\section*{Does the defect level vanish when stuck-at coverage reaches 100\,\%?}

\textbf{Question.} I plan the test of a FinFET logic block. The patterns target stuck-at faults, they are captured at a slow clock, and there are no cell-aware patterns for opens inside the cells. If I put the stuck-at coverage $T$ into $1-Y^{1-T}$, with $Y$ the yield, the defect level goes to zero as $T\to1$. A colleague instead uses a defect coverage
\[
C=C_{\max}\left[1-(1-T)^R\right]
\]
and gets a defect level that stops at a nonzero floor. Where do $C_{\max}$ and $R$ come from, why is there a floor, and what does it mean for fin opens?

\section*{Answer}

The floor is the probability that a die carries at least one defect that no pattern in the set can detect. The six problems below build this up, each with its solution directly behind it.

\textbf{Conventions.} A \emph{defect} is a physical flaw that makes the block fail its specification at the functional clock. The \emph{yield} $Y$ is the probability that a die has no defect, with $0<Y<1$. The \emph{defect level} $DL$ is the probability that a die which passed the test has at least one defect. The \emph{stuck-at coverage} $T$ is the detected fraction of the modelled stuck-at faults. The \emph{defect coverage} $C$ is the probability that a randomly chosen defect is detected, so each kind of defect counts in proportion to its rate of occurrence.

\subsection*{Problem 1: from defect coverage to defect level}

The number of defects on a die is Poisson distributed with mean $\lambda$. Each defect is detected with probability $C$, independently of the other defects on the die. A die fails the test if at least one of its defects is detected, and a defect-free die passes. Find $DL$ in terms of $Y$ and $C$.

\textbf{Solution.} A die has no defect with probability
\begin{equation}
Y=e^{-\lambda},\qquad \lambda=\ln\frac1Y .
\label{eq:yield}
\end{equation}
A die with $n$ defects passes if all $n$ are missed, which has probability $(1-C)^n$. Summing over $n$ gives the probability of passing:
\begin{equation}
P=\sum_{n=0}^{\infty}e^{-\lambda}\frac{\lambda^n}{n!}(1-C)^n
=e^{-\lambda}e^{\lambda(1-C)}=e^{-\lambda C}=Y^{C}.
\label{eq:pass}
\end{equation}
The passing dice consist of the defect-free ones, with probability $Y$, and the escapes, with probability $P-Y$. Therefore
\begin{equation}
DL=\frac{P-Y}{P}=1-\frac{Y}{Y^{C}}=1-Y^{1-C}.
\label{eq:dl}
\end{equation}
The two ends agree with the definitions. For $C=0$ every die passes and $DL=1-Y$. For $C=1$ no defective die passes and $DL=0$.

The exponent contains the coverage of \emph{defects}. Replacing $C$ by $T$ is an additional premise, and the next problem replaces that premise by a model.

\subsection*{Problem 2: from stuck-at coverage to defect coverage}

The test applies $N$ independent random patterns. Each pattern detects a given stuck-at fault with probability $p$. Of the defects, a share $C_{\max}$ is detectable, and each pattern detects a given one of these with probability $q$. The remaining share $1-C_{\max}$ has detection probability zero for every pattern. Here $0<p<1$, $0<q<1$ and $0<C_{\max}\le1$, and the coverages are identified with their mean values. Eliminate $N$ and find $C$ as a function of $T$.

\textbf{Solution.} A stuck-at fault stays undetected through all $N$ patterns with probability $(1-p)^N$, and a detectable defect with probability $(1-q)^N$. Hence
\begin{equation}
T=1-(1-p)^N,\qquad C=C_{\max}\left[1-(1-q)^N\right].
\label{eq:growth}
\end{equation}
The first relation gives $N=\ln(1-T)/\ln(1-p)$. Inserting this into the second,
\[
(1-q)^N=\exp\left[\ln(1-T)\,\frac{\ln(1-q)}{\ln(1-p)}\right]=(1-T)^R ,
\]
so that
\begin{equation}
C=C_{\max}\left[1-(1-T)^R\right],\qquad R=\frac{\ln(1-q)}{\ln(1-p)} .
\label{eq:cov}
\end{equation}
Both logarithms are negative, so $R>0$. The susceptibility ratio $R$ exceeds 1 when $q>p$, that is, when a detectable defect is easier to hit than a stuck-at fault.

The two parameters have separate roles. At the start of the test the slope is
\begin{equation}
\left.\frac{dC}{dT}\right|_{T=0}=C_{\max}R ,
\label{eq:slope}
\end{equation}
so for $C_{\max}R>1$ the defect coverage at first runs ahead of the stuck-at coverage. At the end of the test $C$ tends to $C_{\max}$ while $T$ tends to 1. For $C_{\max}<1$ the defect coverage therefore finishes behind, whatever the value of $R$.

\subsection*{Problem 3: the floor}

Combine the two results. Find the limit of $DL$ as $T\to1$, show that $DL$ approaches it from above, and give its meaning.

\textbf{Solution.} Inserting (\ref{eq:cov}) into (\ref{eq:dl}) gives
\begin{equation}
DL(T)=1-Y^{\,1-C_{\max}+C_{\max}(1-T)^R}.
\label{eq:dlt}
\end{equation}
Since $R>0$, the term $(1-T)^R$ vanishes as $T\to1$, and
\begin{equation}
DL_0=\lim_{T\to1}DL(T)=1-Y^{\,1-C_{\max}} .
\label{eq:floor}
\end{equation}
For $0<Y<1$ and $C_{\max}<1$ the power $Y^{1-C_{\max}}$ is less than 1, so $DL_0>0$.

For $0<T<1$ the derivative of (\ref{eq:dlt}) is
\begin{equation}
\frac{d\,DL}{dT}=(\ln Y)\,Y^{1-C}\,C_{\max}R\,(1-T)^{R-1}.
\label{eq:deriv}
\end{equation}
The factor $\ln Y$ is negative and the others are positive. $DL$ thus falls steadily with $T$ and stays above $DL_0$ for every $T<1$.

To see the meaning, let $\lambda_u=(1-C_{\max})\lambda$ be the mean number of undetectable defects per die. With (\ref{eq:yield}),
\begin{equation}
DL_0=1-e^{-\lambda_u}.
\label{eq:meaning}
\end{equation}
This is the Poisson probability of at least one undetectable defect. As $T\to1$, the passing dice are those without detectable defects. The number of undetectable defects on a die is independent of the number of detectable ones, so passing the test says nothing about it.

The formula in the question is the special case $C_{\max}=1$, $R=1$. Changing $R$ alone leaves its limit at zero. The floor comes from $C_{\max}<1$.

\subsection*{Problem 4: how the floor is approached}

Find the excess $DL-DL_0$ and its leading term as $T\to1$. Then find the stuck-at coverage $T^*$ at which a target defect level $DL^*$ is reached, and state which targets can be reached.

\textbf{Solution.} Subtracting (\ref{eq:floor}) from (\ref{eq:dlt}),
\begin{equation}
DL-DL_0=Y^{1-C_{\max}}\left[1-Y^{\,C_{\max}(1-T)^R}\right].
\label{eq:excess}
\end{equation}
Write $Y^{x}=e^{-\lambda x}$ with $x=C_{\max}(1-T)^R$. As $x\to0$, the bracket is $\lambda x$ to leading order, so
\begin{equation}
DL-DL_0\simeq Y^{1-C_{\max}}\,C_{\max}\,\lambda\,(1-T)^R .
\label{eq:lead}
\end{equation}
Halving the uncovered stuck-at fraction $1-T$ divides this leading term by $2^R$. The ratio $R$ sets how fast the floor is approached and does not enter the floor itself.

For the target, set $DL(T^*)=DL^*$ in (\ref{eq:dlt}) and take logarithms:
\[
1-C_{\max}+C_{\max}(1-T^*)^R=a,\qquad a=\frac{\ln(1-DL^*)}{\ln Y}.
\]
Solving for the coverage,
\begin{equation}
T^*=1-\left[\frac{a-(1-C_{\max})}{C_{\max}}\right]^{1/R}.
\label{eq:tstar}
\end{equation}
A coverage with $0\le T^*<1$ requires the bracket to be positive and at most 1, which means $1-C_{\max}<a\le1$. In terms of the defect level this reads
\[
DL_0<DL^*\le1-Y .
\]
A target at or below the floor is not reached at any $T<1$.

\subsection*{Problem 5: a fin open that slow stuck-at patterns cannot detect}

In a FinFET cell, an output transition is driven by $n\ge2$ identical fins in parallel. Each fin carries a constant current $I$ while the load capacitance $C_L$ discharges from $V$ to $V/2$, where the next stage switches. An open disconnects one fin.

The longest path through this transition has delay $D$ on a defect-free die, setup time included. The functional clock period is $\tau_f$, and the stuck-at patterns are captured after a longer time $\tau_s$. Find the added delay and the condition under which the open is a defect that no stuck-at pattern detects.

\textbf{Solution.} The charge to be removed is $C_LV/2$, so the stage delay with all fins is
\[
t_n=\frac{C_LV}{2nI}.
\]
With one fin open the current is $(n-1)I$ and the delay is $t_{n-1}=t_n\,n/(n-1)$. The added delay is
\begin{equation}
\delta=t_{n-1}-t_n=\frac{t_n}{n-1}.
\label{eq:delay}
\end{equation}
The remaining fins still drive the output to the correct logic value, but later. The defect-free die meets its timing and the die with the open does not if
\begin{equation}
D\le\tau_f<D+\delta .
\label{eq:window}
\end{equation}
In the slow test the delayed path settles after $D+\delta\le\tau_f+\delta$. If
\begin{equation}
\tau_f+\delta\le\tau_s ,
\label{eq:slow}
\end{equation}
the captured value is correct for every pattern. The detection probability per pattern is then zero, and the open belongs to the share $1-C_{\max}$ of Problem 2.

\emph{Numbers for a model cell.} Take $n=3$ fins, an assumed stage delay $t_n$ of 12 ps and an assumed path delay $D$ of 497 ps. The clock periods are $\tau_f$ = 500 ps and $\tau_s$ = 20 ns. The open adds 6 ps, and the path takes 503.0 ps. This violates the functional period and fits within the slow capture time.

\subsection*{Problem 6: the FinFET block without cell-aware patterns}

A model FinFET block has an assumed yield $Y$ = 0.9. Cell-internal opens make up an assumed share $w$ = 0.2 of all defects. Of these opens, an assumed share $g$ = 0.15 are fin opens that satisfy (\ref{eq:window}) and (\ref{eq:slow}). All other defects are detectable. The assumed detection probabilities per pattern are $p$ = 0.002 for a stuck-at fault and $q$ = 0.003 for a detectable defect. The premises of Problems 1 and 2 hold.

(a) Find $C_{\max}$, $R$ and the floor. (b) Follow the defect level as patterns are added. (c) How many patterns bring $DL$ down to 1.1 times the floor? (d) The target is lowered to 0.100 \%. What share of the fin opens must additional cell-aware patterns be able to detect?

\textbf{Solution.} (a) The undetectable share of all defects is $wg$, so
\begin{equation}
C_{\max}=1-wg,\qquad DL_0=1-Y^{wg}.
\label{eq:app}
\end{equation}
This gives $C_{\max}$ = 0.970, and (\ref{eq:cov}) gives $R$ = 1.50. The floor is $DL_0$ = 0.3156 \%, a mean of 3156 defective dice per million passing dice.

(b) Equations (\ref{eq:growth}) and (\ref{eq:dl}) give the following values.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$N$ & $T$ (\%) & $C$ (\%) & $DL$ (\%) & $DL/DL_0$\\
\hline
500 & 63.25 & 75.41 & 2.558 & 8.11\\
1000 & 86.49 & 92.19 & 0.8192 & 2.60\\
2000 & 98.18 & 96.76 & 0.3406 & 1.08\\
4000 & 99.97 & 97.00 & 0.3156 & 1.00\\
\hline
\end{tabular}
\end{center}

In the first row $C$ is larger than $T$. By the third row the order has reversed. At that point the formula $1-Y^{1-T}$ gives 0.192 \%, which lies below the floor and so below any defect level this block can reach with these patterns.

Part (b), which follows the defect level as patterns are added, is plotted on a logarithmic scale together with the formula $1-Y^{1-T}$, for fixed $Y$ = 0.9, $C_{\max}$ = 0.970, $p$ = 0.002 and $q$ = 0.003. The defect level $DL$ at first falls faster than the formula with $T$, then levels off at the floor $DL_0$. The formula with $T$ crosses the floor and keeps falling.

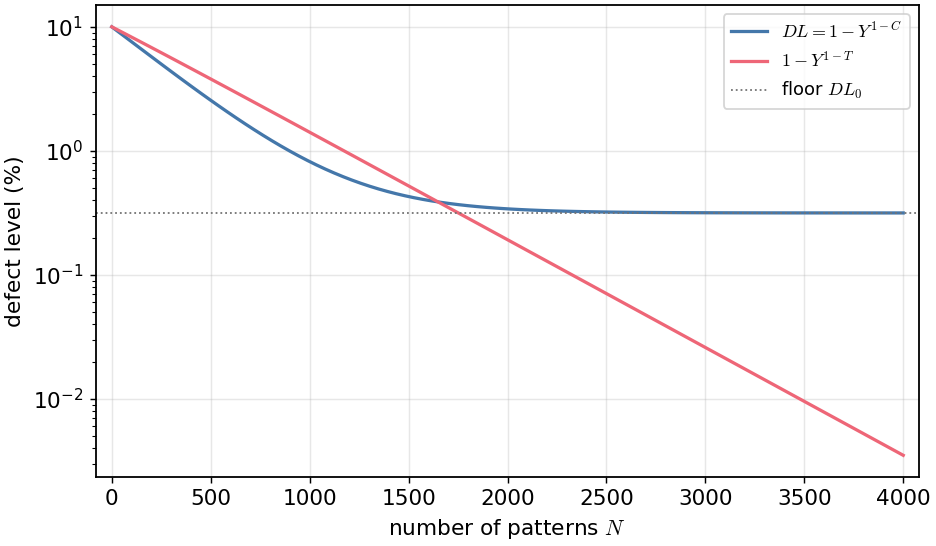

(c) The target is $DL^*$ = 0.3471 \%. Equation (\ref{eq:tstar}) gives $T^*$ = 97.87 \%. The pattern count follows from (\ref{eq:growth}) as $N^*=\ln(1-T^*)/\ln(1-p)$, and the smallest whole number that meets the target is 1923. Adding further patterns of the same kind can remove no more than the remaining excess over the floor.

(d) The new target lies below the floor, so by Problem 4 stuck-at coverage cannot reach it. Let a cell-aware pattern launch the affected transition, propagate it along the longest path of Problem 5 and capture it after $\tau_f$. By (\ref{eq:window}) the late value is then caught. If such patterns detect a share $x$ of the fin opens, the undetected share of all defects falls from $wg$ to $wg(1-x)$, and the new floor is
\begin{equation}
DL_0(x)=1-Y^{\,wg(1-x)} .
\label{eq:newfloor}
\end{equation}
Setting this equal to the target $DL^*$ and solving for $x$,
\begin{equation}
x=1-\frac{\ln(1-DL^*)}{wg\,\ln Y}.
\label{eq:x}
\end{equation}
The result is $x$ = 68.3 \%. At this share the target is the limit for $T\to1$. To meet it at a finite pattern count, the cell-aware patterns must detect a larger share.

\textbf{So, to your question:} under these premises, $T\to1$ empties the passing population of detectable defects and leaves the undetectable fin opens untouched. The defect level ends at
\[
DL_0=1-Y^{1-C_{\max}}=1-Y^{wg}.
\]
It goes lower if fewer such opens occur per die, or if patterns are added that detect them at the functional clock.